Hi Amina,

No, not with this thermometer: a luminescence reading good to ±50 K can't safely tell the model semiconductor with $Z=3$ satellite valleys from the one with $Z=12$. Ask for ±15 K, and measure at 5 kV/cm. You can check it on the plot, from a two-valley calculation with the lattice at 200 K.

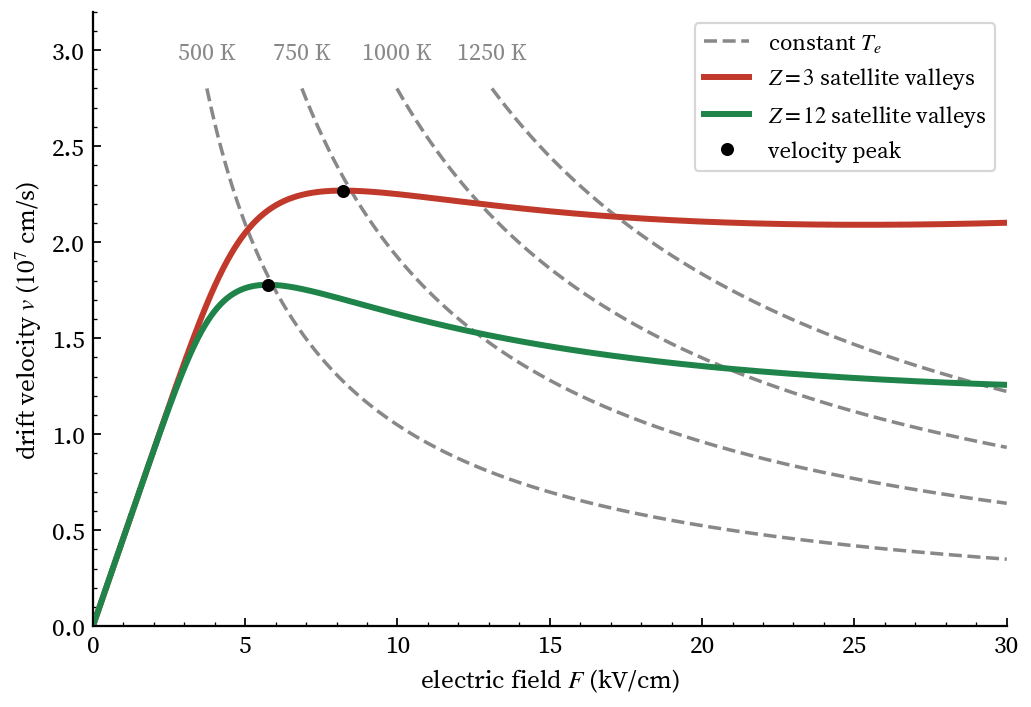

Why 5 kV/cm? Both curves still rise there. Beyond its peak, near 5.7 kV/cm, the green curve falls all the way to the right edge. On a falling curve the field can bunch up into a travelling domain, and then your light and your current no longer belong to one known field.

The velocity $v$ comes from a current measurement and the electron temperature $T_e$ from the high-energy tail of the emitted light, yet the two are tied together. In a steady state, the power the field $F$ gives each electron equals the power it loses to the lattice:

$$e v F = \frac{3}{2}\,\frac{k_B (T_e - 200\ \text{K})}{\tau}$$

Here $\tau$ is the energy relaxation time. So each dashed line is simply a line of constant $vF$.

Now go straight up from 5 kV/cm. The red curve is almost on the 500 K line, so its heating above the lattice is about 300 K. At equal field and equal $\tau$, the heating scales with the velocity. I read about 1.76 (green) and 2.05 (red), in units of $10^7$ cm/s, so the green heating is about 260 K. The gap is only about 40 K, and two ±50 K readings would overlap.

The sample with more satellite valleys stays cooler because more of its electrons sit in the heavy, slow valleys, so they pick up less energy each second.

One condition: the model uses $\tau = 0.37$ ps for both samples and at every temperature. If your two real samples differ in $\tau$, a temperature difference alone won't give you $Z$, so record the current as well.

Best,
Mateus

Cost: the run behind this took 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
